# Why the mixing fraction shouldn't sit right under the black line

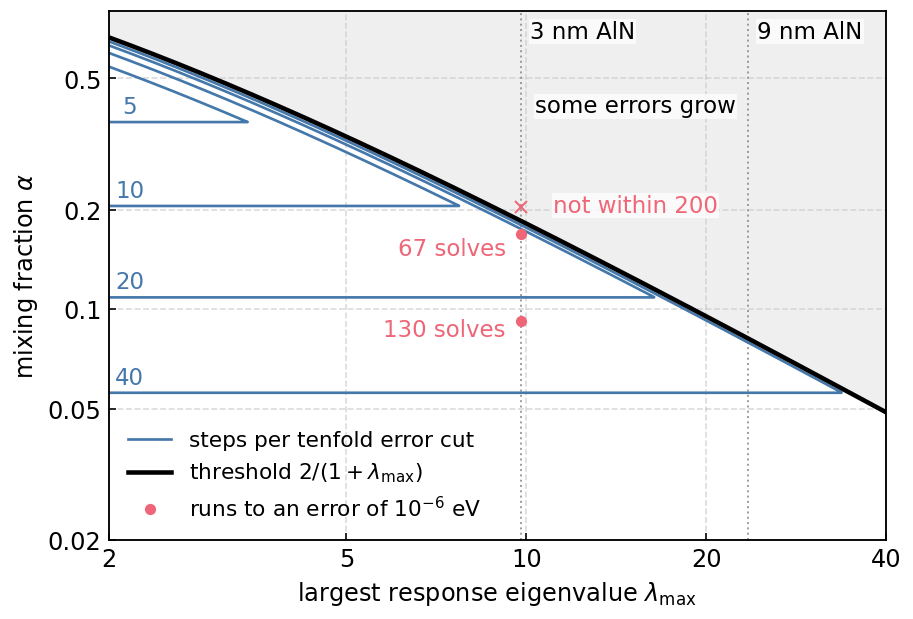

You read the two red dots as "the closer to the black line, the faster", so you plan to use $\alpha=0.081$ for the 9 nm barrier. That will converge, but painfully slowly. The blue contours show why.

The calculation seeks a potential that agrees with the electrons it holds at an AlN/GaN junction. Each step moves the potential a fraction $\alpha$ of the way towards the one recalculated from those electrons. Close to the solution, two kinds of error matter:

- Some errors hardly disturb the electrons. Each step multiplies them by $1-\alpha$, so they want a large $\alpha$.
- The most strongly opposed error makes the electrons push back $\lambda_{\max}$ times as hard. Its factor is $1-\alpha(1+\lambda_{\max})$. If $\alpha$ is too large, this error flips sign at every step and barely shrinks.

The slower of the two sets the pace. Along a contour's flat edge it is the first kind, which is why $\lambda_{\max}$ makes no difference there. Along the slanting edge it is the second. At the corner they tie:

$$1-\alpha=\alpha(1+\lambda_{\max})-1\quad\Rightarrow\quad \alpha=\frac{2}{2+\lambda_{\max}}$$

Now follow the 9 nm dotted line upwards. It enters the "40" contour through the flat edge and leaves through the slanting one, just before the black line. With $\lambda_{\max}=23.5$, the tie is at $\alpha\approx0.078$. A worst factor of size $r$ needs $1/(-\log_{10} r)$ steps per tenfold cut:

| $\alpha$ | $r$ | steps |
|---|---|---|
| 0.078 | 0.922 | about 28 |
| 0.081 | 0.9845 | about 147 |

A change of 0.003 costs you a factor of five.

The corners also tell you what no setting can achieve. A contour whose corner lies to the left of your dotted line is out of reach at any $\alpha$. Check the "10" contour against the 3 nm line, then find which contours the 9 nm line misses.

(Treat 9 nm as a numerical test: a real AlN layer that thick on GaN would be expected to relax its strain.)